Defect capacity of pattern shifting

1. The question and the premises

An EUV mask blank is modelled here as a mirror that carries n point defects at known places. An absorber layout is to be formed on top of the mirror, and before it is written the whole layout may be moved rigidly relative to the blank. A defect that ends up under absorber is called hidden and is taken to be harmless. A defect in an open part of the layout is taken to spoil the mask. Pattern shifting is the search for a displacement that hides all n defects at once. We want the largest n for which this search succeeds with a prescribed probability. At each line marked "Predict", work out an answer before reading on.

Record the search in a table with one row for each of the n defects and one column for each of K trial positions of the layout. Enter 1 if that defect is hidden in that position and 0 if it is not. Four premises govern the table.

Premise 1 (the search). The K trial positions, K ≥ 1, are fixed in advance, without regard to where the defects lie. All of them are examined, and the chosen one is applied without error. The search succeeds if at least one column consists entirely of ones.

Premise 2 (one hiding probability). Every entry equals 1 with the same probability p, where 0 < p < 1.

Premise 3 (independent defects). The rows of the table are mutually independent.

Premise 4 (independent positions). Within each row the K entries are mutually independent.

Write P for the probability that the search succeeds, and P₀ for the target that P must reach, with 0 < P₀ < 1. The defect capacity n_max is the largest whole number n for which P ≥ P₀. The symbol ln denotes the natural logarithm, and ⌊y⌋ is the largest whole number not above y. A mask is called bright-field here if absorber covers less than half of its area.

2. A layout that satisfies the premises

Divide the layout into square cells of side a. Let each cell be absorber with probability p and open with probability 1 − p, independently of all other cells, so that p is the mean absorber fraction. Allow shifts by 0, a, 2a, …, (m − 1)a along each of the two axes. This gives K = m² trial positions. Let the layout be large enough that each defect lies within it in every one of them.

Predict: what must be true of the distances between the defects if all entries of the table are to be independent?

As the layout steps through its positions, one defect meets a block of m × m different cells, each of them once. Its K entries are therefore independent, which is Premise 4. If any two defects are at least ma apart along one axis or the other, their blocks have no cell in common. Different rows then depend on different cells, which is Premise 3. Premise 2 holds by construction. In this cell model the probabilities refer to the random choice of the layout.

3. One trial position

Predict: one defect is hidden with probability p. With what probability does a given position hide all n?

A column takes one entry from each row. By Premise 3 these n entries are independent, so the probability that all are ones is the product of their separate probabilities. By Premise 2 each factor is p. The probability that a given position succeeds is thus

q = p^n.   (1)

Each added defect multiplies q by p. The derivation of (1) has made no use of Premise 4, a fact needed in Section 8.

4. Many trial positions

Predict: can the probabilities q of the K positions simply be added?

Adding them would count a table with two successful columns twice, and a table with three successful columns three times. Overlaps are avoided by working with failure, because the search fails in just one way: every column fails.

Premise 3 lets the probability of a whole table be written as a product over rows, and Premise 4 lets each row's probability be written as a product over its entries. Hence all nK entries are mutually independent. Different columns are made of different entries, so the events "column 1 fails", "column 2 fails" and so on are mutually independent too. Each has probability 1 − q, and all K occur together with probability (1 − q)^K. Success is the complementary event:

P = 1 − (1 − p^n)^K.   (2)

For K = 1 this returns P = p^n. For n = 0 it gives P = 1, since nothing has to be hidden. For two defects and two positions it gives 1 − (1 − p²)² = 2p² − p⁴, which is the sum of the two single-position probabilities less their overlap.

Predict: a given defect is hidden in at least one position with probability 1 − (1 − p)^K. Why is P not the nth power of this?

That power is the probability that every row contains a 1 somewhere, and it allows each defect to be hidden in a different position. A rigid layout takes one position for all defects, so the ones must stand in the same column. Equation (2) imposes this stronger demand.

5. Solving for the number of defects

Raising n lowers p^n, raises (1 − p^n)^K and therefore lowers P. The values of n that meet the target thus run from zero up to a largest one. To find it, insert (2) in P ≥ P₀ and rearrange:

(1 − p^n)^K ≤ 1 − P₀.

Taking the Kth root preserves the order of non-negative numbers, so

1 − p^n ≤ (1 − P₀)^(1/K),

and therefore

p^n ≥ 1 − (1 − P₀)^(1/K).   (3)

The right side of (3) lies between 0 and 1. It is the least success probability that a single position must offer if K of them together are to reach the target. The logarithm is an increasing function, so

n ln p ≥ ln[1 − (1 − P₀)^(1/K)].

Predict: what happens to the inequality on division by ln p?

Since p < 1, ln p is negative and the inequality reverses:

n ≤ ν,  where ν = ln[1 − (1 − P₀)^(1/K)] / ln p.   (4)

Both logarithms are negative, so ν is positive. Every step can be reversed, which makes (4) sufficient as well as necessary for reaching the target. Defects come in whole numbers, and the capacity is

n_max = ⌊ν⌋.   (5)

If ν < 1, the capacity is zero: even one defect cannot be hidden with the target probability.

6. How the capacity grows with K

Introduce two positive abbreviations,

L = ln(1/p),  g = −ln(1 − P₀).

The first describes the layout and the second the target. Since 1 − P₀ = e^(−g), the root in (4) is e^(−x) with x = g/K, and

νL = ln[1/(1 − e^(−x))].   (6)

Predict: for large K the variable x is small. What replaces 1 − e^(−x), and how does ν then depend on K?

The ratio (1 − e^(−x))/x tends to 1 as x tends to 0, which suggests νL ≈ ln(1/x) = ln(K/g). We can turn this into a pair of bounds that hold for every K. The exponential function is convex and so lies on or above its tangent at the origin: e^y ≥ 1 + y for all real y.

With y = −x this gives 1 − e^(−x) ≤ x. With y = x it gives e^(−x) ≤ 1/(1 + x), and hence 1 − e^(−x) ≥ x/(1 + x). Together,

x/(1 + x) ≤ 1 − e^(−x) ≤ x.

All three quantities are positive, so taking reciprocals reverses their order:

1/x ≤ 1/(1 − e^(−x)) ≤ 1 + 1/x.

Take logarithms, use (6), put 1/x = K/g and divide by L:

ln(K/g)/L ≤ ν ≤ ln(1 + K/g)/L.   (7)

The two bounds differ by ln(1 + g/K)/L. The tangent inequality, written as ln(1 + x) ≤ x, shows that this difference is at most g/(KL). Therefore

ν ≈ [ln K − ln g] / ln(1/p),   (8)

where the right side falls short of ν by no more than g/(KL). This is the logarithmic law. If K is multiplied by a fixed factor β, then in the limit of large K the value of ν rises by the fixed amount ln β/L, whatever value it started from.

The target enters (8) through ln g. Changing it from one value to another shifts the right side of (8) by an amount independent of K and leaves the slope against ln K unchanged.

7. The cost of one more defect

Predict: by what factor must K grow to accommodate one more defect at the same target?

Return to (1 − p^n)^K ≤ 1 − P₀, now with n ≥ 1 fixed and K unknown. Taking logarithms gives K ln(1 − p^n) ≤ −g. Division by the negative number ln(1 − p^n) reverses the inequality:

K ≥ K_n,  where K_n = g / [−ln(1 − p^n)].   (9)

The least whole number of positions is K_n rounded up. The derivation of (7) holds for any positive real K, and at K = K_n we have ν = n. Multiplying (7) by L and exponentiating then gives K_n/g ≤ p^(−n) ≤ 1 + K_n/g, or

g p^(−n) − g ≤ K_n ≤ g p^(−n).   (10)

As n grows, K_n stays within g of g p^(−n), and the ratio of successive values of K_n tends to 1/p. Each further defect thus multiplies the required number of positions by a factor that approaches 1/p. In the cell model K = m², so the number of steps along each axis grows by a factor that approaches 1/√p.

Predict: to double ν, how must p be changed at fixed K, and how must K be changed at fixed p?

The right side of (6) does not contain p. At fixed K and P₀, therefore, ν is inversely proportional to L, and replacing p by √p halves L and doubles ν. At fixed p, doubling the right side of (8) requires K/g to be squared.

8. A ceiling without independent positions

Now drop Premise 4 and keep the other three. The columns may be correlated in any way that these premises allow.

Predict: could a favourable choice of correlated positions make the capacity grow faster than ln K?

Let S be the number of successful columns. It is a sum of K quantities, each equal to 1 if its column succeeds and to 0 otherwise. By (1), which did not need Premise 4, each has the mean p^n. The mean of a sum is the sum of the means whether or not the terms are independent, so the mean of S is

μ = K p^n.

Next take the quantity that equals 1 when S ≥ 1 and 0 when S = 0. Its mean is P, and in every table it is less than or equal to S. Taking means gives

P ≤ K p^n.   (11)

Reaching the target therefore requires K p^n ≥ P₀. Taking logarithms, ln K − nL ≥ ln P₀, so

n ≤ ν_c,  where ν_c = ln(K/P₀)/L.   (12)

This ceiling also grows logarithmically with K. Subtracting the lower bound in (7) from it gives

ν_c − ν ≤ ln(g/P₀)/L.   (13)

The right side does not depend on K. However the K positions are correlated, the number of defects that can be hidden at the target probability cannot exceed ν by more than this constant. Condition (12) is necessary, but the next section shows that it is not sufficient.

9. What "effectively independent" means

Consider a layout of parallel absorber lines that repeat with a fixed period and fill a fraction p < 1/2 of it. Let the positions of the n ≥ 1 defects within the period be independent and uniformly distributed. Allow every shift, of any size. Premises 2 and 3 hold for any set of trial positions, but Premise 4 does not: a shift along the lines, or by a whole period across them, reproduces the same column.

Predict: with infinitely many shifts available, does P reach 1?

Represent one period by a circle of circumference 1, with a chosen forward direction. The defects are n independent uniform points on it, and the absorber is an arc of length p that can be turned freely. The search succeeds if some position of the arc contains all the points.

If such a position exists, turn the arc forward until its rear end meets a defect. All other defects then lie within a distance p ahead of that one, which we call the leader. Conversely, if a leader exists, an arc that starts at it hides every defect. A specified defect is a leader with probability p^(n−1), because each of the other n − 1 must independently fall in an arc of length p.

Two defects coincide with probability zero. Two distinct defects cannot both be leaders: the forward distances from the first to the second and from the second to the first add up to 1, whereas both would have to be at most p, and 2p < 1. The n possibilities are thus mutually exclusive, and their probabilities add:

P_line = n p^(n−1).   (14)

Going from n to n + 1 multiplies this by (n + 1)p/n ≤ 2p < 1. So P_line equals 1 for one defect and falls with every further defect, although the number of shifts is unlimited.

For any search with success probability P < 1, define the effective number of independent positions as the value of K that makes (2) reproduce P:

K_eff = ln(1 − P) / ln(1 − p^n).   (15)

Under Premise 4 this is K itself. For the lines, both n p^(n−1) and p^n tend to zero at large n. Since −ln(1 − y)/y tends to 1 as y tends to 0, the ratio of K_eff to n/p tends to 1. Here K_eff is set by n and p, and extending the shift range beyond one period adds nothing to it. Equation (5) was obtained with K held fixed while n varied, so it applies with "effectively independent" positions when K_eff is the same for the values of n being compared. Otherwise the condition P ≥ P₀ has to be checked for each n.

10. Numerical illustration: a bright-field mask

Take a bright-field mask with p = 0.2 and a target P₀ = 0.9. Use the cell model of Section 2 with an assumed cell side a = 100 nm and an assumed m = 1000 positions along each axis. The shifts then span 99.9 µm along each axis, and K = 1 × 10⁶. Any two defects are taken to be at least 100 µm apart along one axis or the other, so that all four premises hold. The results below belong to this model.

Predict: with this many positions, is the capacity closer to ten, a hundred or a thousand defects?

The two constants are L = 1.609 and g = 2.303. By (3), a single position must succeed with probability at least 2.303 × 10⁻⁶. Equations (4) and (5) give

ν = (−12.981)/(−1.6094) = 8.066,  n_max = 8.

The logarithmic form (8) gives 8.066, with an error of at most 1.4 × 10⁻⁶. Direct evaluation of (2), together with the mean number μ of successful positions, confirms the capacity:

n = 7:  μ = 12.8,  P = 0.999997
n = 8:  μ = 2.56,  P = 0.923
n = 9:  μ = 0.512,  P = 0.401
n = 10:  μ = 0.102,  P = 0.097

The target is met at n = 8 and missed at n = 9. For the following assumed values of m, with the same p and P₀, equations (4) and (5) give:

m = 10, K = 100:  ν = 2.35,  n_max = 2
m = 100, K = 1 × 10⁴:  ν = 5.20,  n_max = 5
m = 1000, K = 1 × 10⁶:  ν = 8.07,  n_max = 8
m = 10000, K = 1 × 10⁸:  ν = 10.93,  n_max = 10

Each row has a hundred times as many positions as the one before, and the gain in ν per row approaches ln(100)/L = 2.86.

Predict: how many positions does a ninth defect require, and could correlated positions hide it without raising K?

By (9), eight defects need K ≥ 8.99 × 10⁵ and nine need K ≥ 4.50 × 10⁶, a factor of 5.00 more, in agreement with the limit 1/p. In the cell model nine defects call for m = 2121, with the separation of the defects enlarged to match. At the original K the ceiling (12) is ν_c = 8.65, which is below 9, so no correlation among the positions brings nine defects up to the target.

The number of defects that can be hidden is plotted against K on a logarithmic axis, with p = 0.2 and P₀ = 0.9 held fixed. The capacity n_max is a staircase beneath ν, rising by one defect each time K grows by a factor that approaches 1/p = 5.0, and the logarithmic law (8) departs visibly from ν only at small K. The ceiling ν_c, which no correlation among the positions can overcome, becomes parallel to ν and never lies more than ln(g/P₀)/L = 0.584 above it.

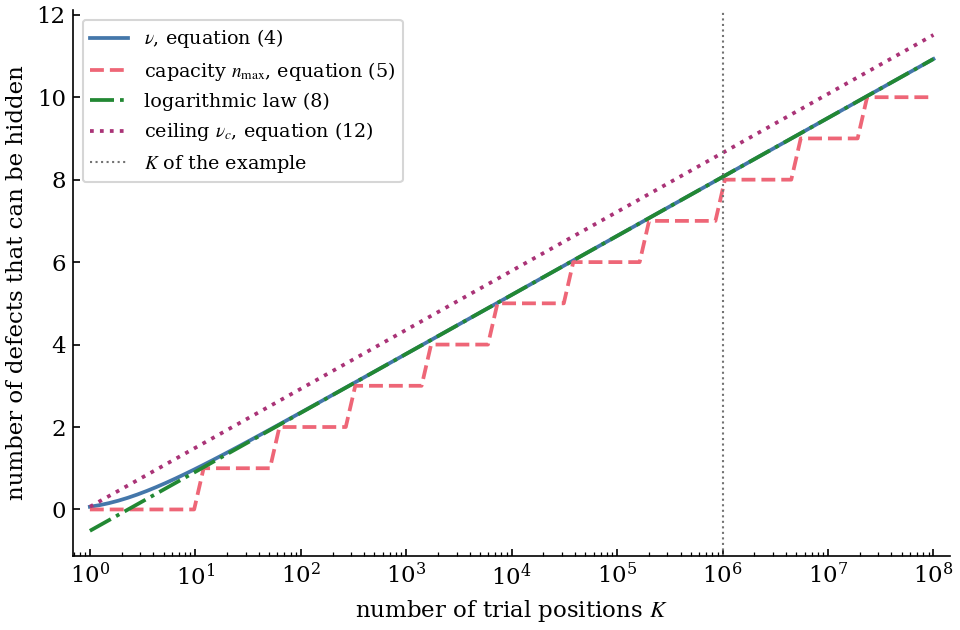

Correlation can lower the capacity, however. For parallel lines with the same p, equation (14) gives P_line = 0.40 for two defects, which already misses the target, so the capacity is one. For eight defects it gives P_line = 1.02 × 10⁻⁴, corresponding to K_eff = 40.0.

Finally, doubling the capacity of the cell model from eight to sixteen defects at p = 0.2 would require K ≥ 3.5 × 10¹¹ independent positions. Raising the hiding probability to √p = 0.447 achieves the same doubling at the original K, with ν = 16.13. With p = 0.2 and K = 1 × 10⁶, the capacity at the target P₀ = 0.9 is 8 defects.